## Problem

I screen SRAM cells for slow reads. A full circuit simulation gives the bit-line discharge time $t$ of a sampled cell, and a cheap near-threshold current formula decides beforehand whether I run that simulation. I want to know what the filter misses and how much time it saves.

**True loss.** I take $\ln(t/t_m)$ as normal with mean zero and standard deviation $s_t$. The assumed median is $t_m=$ 2 ns and the assumed spread is $s_t=$ 0.5. The standardised true loss is
$$L=\frac{\ln(t/t_m)}{s_t},$$
so a large $L$ is a slow cell.

**Surrogate loss.** The surrogate is the current of the model transistor that limits the read,
$$I=I_0\,\ln^2\!\left[1+\exp\!\left(\frac{V_G-V_T}{2nU_T}\right)\right],\qquad U_T=\frac{k_BT}{q},$$
where $q$ is the elementary charge. The temperature is $T=$ 300 K. The assumed parameters are:

- current scale $I_0=$ 500 nA
- slope factor $n=$ 1.4
- gate voltage $V_G=$ 0.4 V
- mean threshold voltage $\bar V_T=$ 0.4 V
- standard deviation of the threshold voltage $\sigma_V=$ 20 mV

The threshold voltage $V_T$ is normal, and the standardised surrogate loss is $S=(V_T-\bar V_T)/\sigma_V$.

**Statistics.** $L$ and $S$ are jointly normal with correlation $r=$ 0.8. The filter passes a cell to full simulation when $S>c$. The cell of interest sits at $L=z$ with $z=$ 2.5.

**Cost.** I draw $N=$ 10⁶ cells. A full simulation takes an assumed $\tau_f=$ 2 s per cell, and one surrogate evaluation takes an assumed $\tau_s=$ 1 ms. The runs are sequential.

**Questions.**

1. With what probability does the filter miss a cell at $L=z$, and what fraction of all cells does it simulate? Evaluate both for the cut $c=z$.
2. Which $c$ lowers the miss probability at $L=z$ to 0.05, and which current limit does it correspond to?
3. What is the speed-up for each cut?
4. What fraction of the whole tail $L>z$ is missed, and how many cells is that on average?

## Solution

### 1. Miss probability and simulated fraction

I write $\Phi$ for the standard normal distribution function and $\varphi$ for its density. To separate the part of $S$ that $L$ does not explain, I define
$$E=\frac{S-rL}{\sqrt{1-r^2}},\qquad |r|<1.$$
Its mean is zero. Its variance is $(1-2r^2+r^2)/(1-r^2)=1$, and its covariance with $L$ is $(r-r)/\sqrt{1-r^2}=0$. Since $E$ and $L$ are jointly normal and uncorrelated, they are independent. Therefore
$$S=rL+\sqrt{1-r^2}\,E,$$
with $E$ standard normal whatever the value of $L$.

A cell at $L=z$ is missed when $S\le c$, which means $E\le(c-rz)/\sqrt{1-r^2}$. The miss probability is
$$m(z)=P(S\le c\mid L=z)=\Phi\!\left(\frac{c-rz}{\sqrt{1-r^2}}\right).$$
The simulated fraction follows from the distribution of $S$ alone:
$$f=P(S>c)=1-\Phi(c)=\Phi(-c).$$

For my numbers, $rz=$ 2 and $\sqrt{1-r^2}=$ 0.600. With the cut at $c=z$ the argument is
$$\frac{(1-r)z}{\sqrt{1-r^2}}=z\sqrt{\frac{1-r}{1+r}},$$
which equals 0.833. This gives $m(z)=$ 0.798 and $f=$ 0.00621.

The argument is positive for every $z>0$ and $|r|<1$, so a cut at $c=z$ misses more than half of the cells at $L=z$. The reason is that the surrogate loss of such a cell is centred on $rz$, below the cut. In physical terms, the cell at $L=z$ has a discharge time $t_m e^{zs_t}=$ 6.98 ns.

### 2. Cut for a prescribed miss probability

Setting $m(z)=p$ and inverting $\Phi$ gives
$$c=rz+\sqrt{1-r^2}\;\Phi^{-1}(p).$$
For $p=$ 0.05 I find $\Phi^{-1}(p)=$ −1.645, and hence $c=$ 1.013.

To apply this cut to currents, I note that $I$ falls strictly as $V_T$ rises: the exponential falls, and the squared logarithm of a number above 1 falls with it. So $S>c$ is the same condition as $I<I_c$, where
$$I_c=I_0\,\ln^2\!\left[1+\exp\!\left(\frac{V_G-\bar V_T-c\,\sigma_V}{2nU_T}\right)\right].$$
With $U_T=$ 25.9 mV, the threshold voltage at the cut is $\bar V_T+c\sigma_V=$ 420.3 mV. The current limit is $I_c=$ 158 nA. I simulate a cell when its surrogate current is below this value.

### 3. Speed-up

Without the filter the run takes $N\tau_f$. With it, all $N$ cells need the surrogate and on average $N\Phi(-c)$ cells need the full simulation. The ratio of the unfiltered time to the expected filtered time is
$$G=\frac{N\tau_f}{N\tau_s+N\Phi(-c)\tau_f}=\frac{1}{\Phi(-c)+\tau_s/\tau_f}.$$
In the limit $\tau_s/\tau_f\to0$ this becomes $1/\Phi(-c)$. Here $\tau_s/\tau_f=$ 5.00 × 10⁻⁴, with both times in the same unit.

The unfiltered run takes 2.00 × 10⁶ s. The cut from part 2 simulates the fraction $f=$ 0.156 and brings the expected time down to 3.12 × 10⁵ s, so $G=$ 6.41. The cut at $c=z$ has $G=$ 149, bought with the large miss probability of part 1.

### 4. Missed part of the whole tail

The value $m(z)$ belongs to cells exactly at $L=z$. For the tail I average $m(\ell)$ over the density of $L$, restricted to $\ell>z$ and normalised by $P(L>z)=\Phi(-z)$:
$$M=P(S\le c\mid L>z)=\frac{1}{\Phi(-z)}\int_z^\infty\varphi(\ell)\,\Phi\!\left(\frac{c-r\ell}{\sqrt{1-r^2}}\right)d\ell.$$
For $r>0$ the factor $\Phi$ in the integrand decreases with $\ell$. Every cell beyond $z$ is therefore less likely to be missed than one at $z$, and $M<m(z)$.

The expected number of tail cells in the sample is $N\Phi(-z)=$ 6210. Multiplying by $M$ gives the expected number of missed cells.

Raising the cut $c$ lowers the simulated fraction $\Phi(-c)$ but raises both the miss probability $m(z)$ and the missed tail fraction $M$, with $M$ below $m(z)$. The three quantities are plotted against $c$ for fixed $r=$ 0.8 and $z=$ 2.5, and the vertical lines mark the cut from part 2 and the cut at $c=z$.

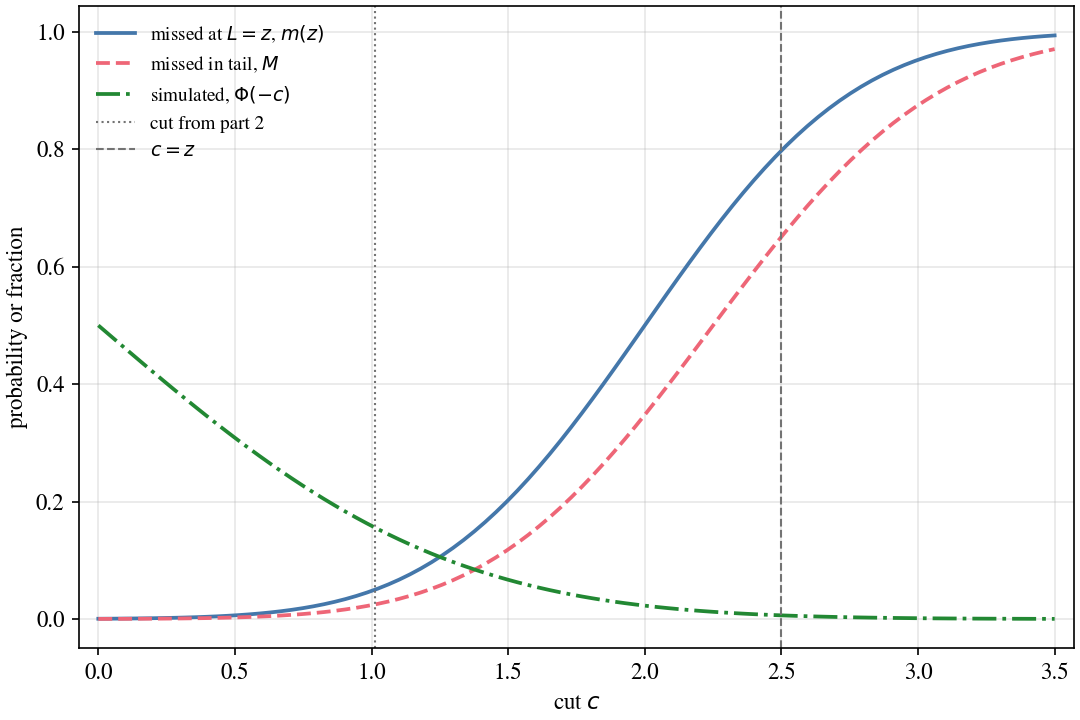

| Quantity | Cut at $c=z$ | Cut from part 2 |
|---|---:|---:|
| $c$ | 2.50 | 1.01 |
| Miss probability at $L=z$ | 0.798 | 0.0500 |
| Missed fraction of tail, $M$ | 0.651 | 0.0249 |
| Simulated fraction, $\Phi(-c)$ | 0.00621 | 0.156 |
| Speed-up, $G$ | 149 | 6.41 |
| Expected missed tail cells | 4040 | 154 |

**Answer.** For the model cell I set the filter at $c=$ 1.01, or $I_c=$ 158 nA. It misses a cell at $L=z$ with probability 0.0500, misses the fraction 0.0249 of the tail beyond $z$, and runs 6.41 times faster than full simulation of every cell. Compared with the cut at $c=z$, it sends 25.0 times as many cells to full simulation.